Appendix A. Focusing curvature of a pixel microlens, inferred from ray data

A.1 Model and conventions

A front-illuminated pixel carries a microlens whose diameter equals the pitch, D = 2.2 µm. Between lens and silicon lies a stack of plane oxide and nitride layers of total thickness H = 4 µm. The lens is a spherical cap of radius R > 0, convex toward the air (index 1), on a flat base of the same material. This material, of index n_L, forms the first layer. Its thickness h_1 is measured from the vertex and so includes the cap.

The assumed parameters of the model are h_1 = 0.8 µm, an oxide index n_ox = 1.46 and a nitride index n_ni = 2.0. The unknowns are n_L and the total nitride thickness d, together with the radius and sag of the lens that focuses on the silicon surface. All results are those of this model.

The premises are geometrical optics at one wavelength, homogeneous, isotropic and transparent layers, and unobstructed paraxial rays in a plane containing the axis. A ray meets the lens at signed distance y from the axis, with angle θ in air, and reaches the silicon at signed distance x. Angles are in radians and are positive when the transverse coordinate grows with depth.

A.2 The forward problem

At the entry point the inward normal of the cap has slope −y/R. Snell's law for small angles reads θ + y/R = n_L(θ_1 + y/R), where θ_1 is the ray angle in the lens. Hence

n_L θ_1 = θ − (n_L − 1)y/R.   (A1)

The entry point lies below the vertex by an amount of second order in y, so to first order the ray crosses the whole thickness h_1. Each plane interface conserves n_i θ_i, and layer i, of thickness h_i and index n_i, displaces the ray by h_i θ_i. Adding the displacements gives

x = (1 − R_f/R)y + Tθ,   (A2)

with the reduced thickness T and the radius R_f defined by

T = Σ h_i/n_i = h_1/n_L + (H − d)/n_ox + d/n_ni,   (A3)

R_f = (n_L − 1) Σ h_i/n_i = (n_L − 1)T.   (A4)

For R = R_f the landing point is independent of y: collimated light is focused at the bottom of the stack, at x = Tθ.

With a = D/2, the sag s of a cap no deeper than a hemisphere obeys (R − s)² + a² = R². Therefore

s = R − √(R² − D²/4),   c = 1/R = 2s/(s² + a²),   (A5)

where c is the curvature. The cap exists for R ≥ a and fits into the first layer for s ≤ h_1.

By (A2), the layers enter the ray data through the two numbers R_f and T. At most two layer parameters can thus be inferred. The order of the layers beneath the lens, and the division of d among several films, leave (A3) unchanged and cannot be recovered.

A.3 Data

The following values were made for the exercise and are rounded as data are. They stand for the output of a ray calculation on the pixel.

Series 1 gives the landing ratio m = x/y of rays near the axis at θ = 0, for five lenses of different sag with the same D and h_1. The radii follow from (A5).

Sag s_j (µm) | Radius (µm) | Ratio m_j
0.25 | 2.545 | 0.27
0.30 | 2.167 | 0.12
0.35 | 1.904 | 0.02
0.40 | 1.712 | -0.10
0.45 | 1.569 | -0.19

Series 2 gives the landing point of the ray through the vertex, y = 0, at four angles.

Angle θ_k (rad) | Landing point x_k (nm)
0.03 | 96
0.06 | 185
0.09 | 284
0.12 | 374

The errors, rounding included, are taken as independent and of zero mean, with standard deviations σ_m = 0.01 and σ_x = 3 nm. Sags, angles and assumed parameters are held fixed until Section A.6.

A.4 Inversion

Equation (A2) predicts 1 − m_j = R_f c_j for series 1 and x_k = Tθ_k for series 2. The least-squares estimates minimise

χ² = Σ(1 − m_j − R_f c_j)²/σ_m² + Σ(x_k − Tθ_k)²/σ_x².

Setting both derivatives to zero gives

R_f = Σ c_j(1 − m_j)/Σ c_j²,   T = Σ θ_k x_k/Σ θ_k².   (A6)

The data yield R_f = 1.876 µm and T = 3.127 µm. The minimum is χ² = 5.5, against an expectation value of 7 for nine data and two fitted parameters.

Series 1 alone fixes the product (n_L − 1)T, and series 2 separates its factors. Solving (A4) for n_L and then (A3) for d, with κ = 1/n_ox − 1/n_ni = 0.185, gives

n_L = 1 + R_f/T,   (A7)

d = [h_1 T/(T + R_f) + H/n_ox − T]/κ.   (A8)

The results are n_L = 1.600 and d = 0.61 µm, which lies in the admissible interval 0 < d < H. By (A5) the focusing lens has the sag s_f = 356 nm, and both conditions on the cap are met.

The sag s is varied in the plot, which compares series 1 with the landing ratio m = 1 − R_f c, where c follows from (A5) at fixed D = 2.2 µm and R_f = 1.876 µm. The five data lie close to the curve, which passes through zero at s_f = 356 nm. With a flatter lens the rays reach the silicon before they meet the axis (m > 0), and with a deeper one they cross it inside the stack (m < 0).

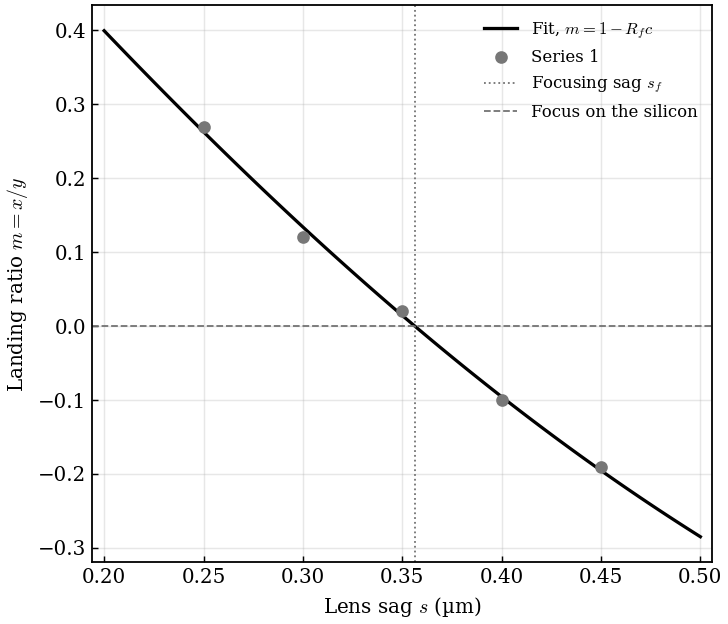

The linear form used for series 2 can be checked with these parameters. The surface is horizontal at the vertex, so n_i sin θ_i = sin θ in every layer, and the vertex ray lands at Σ h_i sin θ/√(n_i² − sin²θ). At the largest angle this exceeds Tθ by 0.27 nm, which is less than σ_x.

A.5 Propagation of random errors

The estimates (A6) are linear in the data: δR_f = −Σ c_j δm_j/Σ c_j² and δT = Σ θ_k δx_k/Σ θ_k². Variances of independent errors add, so the standard deviations are

σ_R = σ_m/√(Σ c_j²) = 8.5 nm,   σ_T = σ_x/√(Σ θ_k²) = 18 nm.   (A9)

The two estimates share no data and are uncorrelated. The remaining quantities are treated to first order in the errors.

Differentiating (A5) gives ∂s/∂R = −s/(R − s). The focusing sag therefore has the standard deviation σ_s = s_f σ_R/(R_f − s_f) = 2.0 nm.

Differentiating (A7) and (A8) gives

δn_L = δR_f/T − R_f δT/T²,   δd = A δR_f + B δT,   (A10)

A = −h_1 T/[κ(T + R_f)²] = −0.540,

B = −[1 − h_1 R_f/(T + R_f)²]/κ = −5.08.

Averaging the squares and the product of these errors yields

σ_n² = σ_R²/T² + R_f² σ_T²/T⁴,

σ_d² = A²σ_R² + B²σ_T²,

cov(n_L, d) = Aσ_R²/T − B R_f σ_T²/T².   (A11)

Thus σ_n = 0.004 and σ_d = 0.09 µm. The correlation coefficient, cov(n_L, d)/(σ_n σ_d), is 0.76. It is positive because an overestimate of T lowers both n_L and d.

A relative error of 0.58 % in T goes with one of 15 % in d. The amplification follows from (A8): κd = 113 nm is the difference between the reduced thickness of a nitride-free pixel, 3.240 µm, and T itself. Series 2 contributes 99.8 % of the variance of d, so σ_d is set by the precision of that series.

A.6 Errors common to all data

Let every sag entered in the fit be too large by the same amount ε. Each curvature then changes by c′_j ε, with c′_j = 2(a² − s_j²)/(a² + s_j²)². Differentiating (A6) gives

δR_f = ε Σ c′_j(1 − m_j − 2R_f c_j)/Σ c_j²,   (A12)

while T is unchanged. For an assumed ε = 10 nm, δR_f = −42 nm. Through (A5) and (A10) this shifts s_f by 9.8 nm, n_L by −0.013 and d by 23 nm. The shifts of R_f, s_f and n_L exceed their random errors, whereas that of d stays below σ_d.

The assumed indices do not appear in (A5), (A6) or (A7), so errors in them leave R_f, s_f and n_L unchanged. Varying (A3) at fixed T and n_L gives their effect on the nitride thickness:

δd = −[(H − d) δn_ox/n_ox² + d δn_ni/n_ni²]/κ.   (A13)

An assumed index error of 0.01 shifts d by −86 nm if it lies in the oxide and by −8.3 nm if it lies in the nitride. To keep the oxide contribution below σ_d, the error in n_ox must be less than κ n_ox² σ_d/(H − d) = 0.011.